How far does a spherical thermal spike heat its surroundings?

The result

Heat Q is released at one point at time t = 0 in an infinite, homogeneous, isotropic medium. The volumetric heat capacity C and the thermal diffusivity D are constant, and there is no latent heat. Let θ(r, t) be the temperature rise above the uniform starting temperature at distance r from the point, and let ΔT > 0 be a chosen threshold. The largest radius at which the rise ever reaches ΔT is

R = √(3/(2πe)) · [Q/(C ΔT)]^(1/3),

where e is the base of natural logarithms. The prefactor is 0.4191. At the moment when the isotherm θ = ΔT stands at R, the whole ball inside it has a rise of at least ΔT.

One abbreviation serves throughout: L = [Q/(C ΔT)]^(1/3). It is a length, because Q/(C ΔT) is the volume that Q could heat uniformly by ΔT.

Pause and predict: can R exceed the radius of a sphere of volume L³?

It cannot. A ball of radius R with a rise of at least ΔT everywhere holds at least the heat (4π/3)R³ C ΔT, and this cannot exceed Q. Hence R ≤ (3/(4π))^(1/3) L, which is 0.620 L. Both derivations below must respect this bound.

Derivation A: solve the heat equation and follow the isotherm

Step A1. Set up the problem.

Fourier's law and conservation of energy give, for t > 0,

∂θ/∂t = D (1/r²) ∂/∂r (r² ∂θ/∂r).

The total heat is fixed:

C ∫₀^∞ θ 4πr² dr = Q.

Pause and predict: which length can set the width of the hot region at time t?

A point deposit brings no length of its own. The only length that can be formed from D and t is √(Dt). With ξ = r/√(Dt), the solution therefore has the form

θ = (Q/C) (Dt)^(−3/2) f(ξ).

The factor (Dt)^(−3/2) keeps the total heat constant.

Step A2. Find the profile.

Insert this form into the heat equation and divide by the common factor (Q/C)(Dt)^(−3/2)/t:

−(3/2) f − (1/2) ξ f′ = (1/ξ²)(ξ² f′)′.

Multiply by ξ² and collect terms. Since 3ξ² f + ξ³ f′ = (ξ³ f)′, the equation is a total derivative:

(ξ² f′ + ξ³ f/2)′ = 0.

The bracket is a constant. For t > 0 there is no source at the centre and the profile is smooth there, so the bracket vanishes at ξ = 0 and the constant is zero. This leaves f′ = −ξ f/2, so f = A exp(−ξ²/4).

The fixed total heat requires 4πA ∫₀^∞ ξ² exp(−ξ²/4) dξ = 1. The integral equals 2√π, so A = 1/(8π^(3/2)) = (4π)^(−3/2). Therefore

θ(r, t) = (Q/C) (4πDt)^(−3/2) exp(−r²/(4Dt)).

Step A3. Locate the isotherm.

Let ρ(t) be the radius where θ = ΔT. Divide the profile by ΔT, use Q/(C ΔT) = L³, and take the logarithm:

ρ² = 4Dt ln[L³/(4πDt)^(3/2)] = 6Dt ln[L²/(4πDt)].

Pause and predict: does ρ grow for as long as the heat spreads?

Introduce the scaled time s = 4πDt/L². Then

ρ² = (3L²/(2π)) · (−s ln s), for 0 < s < 1.

The right side tends to zero at both ends of this interval. The isotherm moves out, turns round and collapses onto the centre at s = 1, when the central rise has fallen to ΔT.

Step A4. Find the turning point.

The derivative of −s ln s is −ln s − 1, which vanishes at s = 1/e. The second derivative, −1/s, is negative, so this is the maximum. Its value is 1/e. Hence

R² = 3L²/(2πe), or R = √(3/(2πe)) [Q/(C ΔT)]^(1/3).

The turning time is t* = L²/(4πeD) = R²/(6D). At any fixed time θ decreases with r, so at t* every point inside R has a rise of at least ΔT.

Derivation B: scatter packets of heat and bound the rise at a fixed point

Step B1. Replace the heat equation by a random walk.

Divide Q among many equal packets, all starting at the origin. Each packet takes a step of length a after every interval τ. Step directions are independent and uniformly distributed over the sphere. No packet is lost. Let p(r, t) be the probability density for finding a packet at distance r, per unit volume. The mean energy density is Qp, so θ = Qp/C.

Pause and predict: what happens to the Fourier transforms of the step distributions when independent steps are added?

They multiply. For one step, the average of exp(i k·u) over all directions of the step vector u is sin(ka)/(ka), where k in the fraction is the magnitude of the wave vector. After n = t/τ steps the transform is [sin(ka)/(ka)]ⁿ.

Step B2. Take the limit of many small steps.

Let a and τ tend to zero while D = a²/(6τ) stays fixed. For small a,

ln[sin(ka)/(ka)] = −k²a²/6 + terms of order a⁴.

Multiplication by n = t/τ gives −k²Dt plus terms that vanish in the limit. The transform of p is therefore exp(−k²Dt).

The local central limit theorem carries this limit over to the density itself. Its conditions hold: the steps have zero mean and finite variance, and the density after four steps is bounded, because its transform falls at least as fast as 1/(ka)⁴ and is integrable over three-dimensional k-space.

The inverse transform separates into three factors, one for each axis. Each is

(1/(2π)) ∫ exp(−q²Dt − iqx) dq = (4πDt)^(−1/2) exp(−x²/(4Dt)),

with q running from −∞ to ∞. Their product is

p = (4πDt)^(−3/2) exp(−r²/(4Dt)).

Step B3. Stand still and wait for the hottest moment.

Now r is fixed and time varies. Use the dimensionless number w = r²/(6Dt), which falls from ∞ to 0 as time passes. Then 4πDt = 2πr²/(3w) and r²/(4Dt) = 3w/2, so

p = [3 w exp(−w)/(2πr²)]^(3/2).

Pause and predict: can the peak be found without differentiating?

The logarithm lies below its tangent at w = 1, so ln w ≤ w − 1, with equality at w = 1 alone. Exponentiation gives w exp(−w) ≤ 1/e. At every time, therefore,

θ(r, t) ≤ (Q/C) [3/(2πe)]^(3/2) / r³,

and equality is reached at t = r²/(6D).

Step B4. Convert the peak rise into a radius.

The point at r reaches ΔT at some time if and only if the right side is at least ΔT:

r³ ≤ [3/(2πe)]^(3/2) Q/(C ΔT).

The cube root gives r ≤ √(3/(2πe)) [Q/(C ΔT)]^(1/3) = R. At the time R²/(6D) the point at R has the rise ΔT. Since p decreases with r, the whole ball inside R is then at least as hot.

Try it: a cascade in a model amorphous SiO₂

Take a cascade energy of 2000 eV and a threshold rise of 1500 K. The model oxide has an assumed heat capacity C = 2.5 J/(cm³ K) and an assumed diffusivity D = 0.01 cm²/s. An assumed fraction 0.8 of the cascade energy becomes heat at the starting point, so Q = 1600 eV.

The scale length is L = 4.09 nm. Multiplication by the prefactor gives

R = 1.71 nm, reached at t* = 0.489 ps.

These values belong to the model with its assumed parameters.

Pause and predict: what changes if D is doubled, and what changes if ΔT is divided by 8?

Doubling D leaves R unchanged and halves t*, because D appears in t* but not in R. Dividing ΔT by 8 doubles L. It therefore doubles R, to 3.43 nm, and multiplies t* by 4.

The plot below shows the isotherm radius ρ(t) for the model oxide at two diffusivities, with Q, C and the threshold ΔT = 1500 K held fixed; after the isotherm has collapsed, its radius is drawn as zero. Both curves rise to the same maximum, R = 1.71 nm, but with the doubled D the isotherm turns round and collapses in half the time.

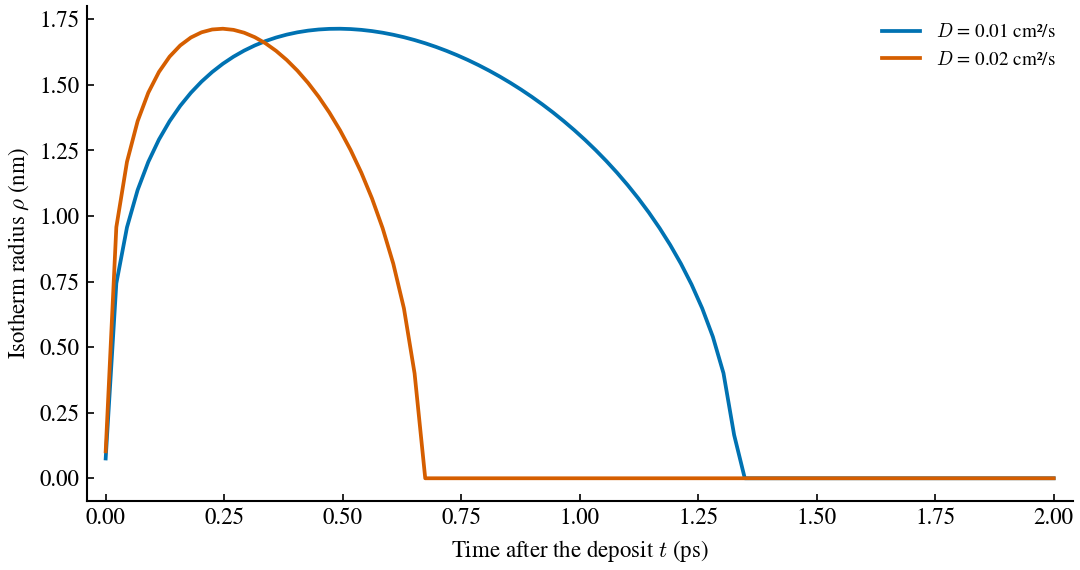

What each route assumes

Both routes assume an instantaneous point deposit in an infinite, homogeneous and isotropic medium, with constant C and D, no latent heat and no loss of heat.

Derivation A also assumes Fourier's law at every point and time after the deposit. It uses the uniqueness of the point-source solution to justify the similarity form, and smoothness at the centre to fix the integration constant. It then maximises the isotherm radius over time.

Derivation B does not start from Fourier's law or the heat equation. It assumes energy packets with independent, isotropic steps, and the limit of many small steps at fixed a²/(6τ). It identifies the temperature rise with the mean packet energy density divided by C. It then bounds the rise at a fixed radius by the tangent inequality for the logarithm.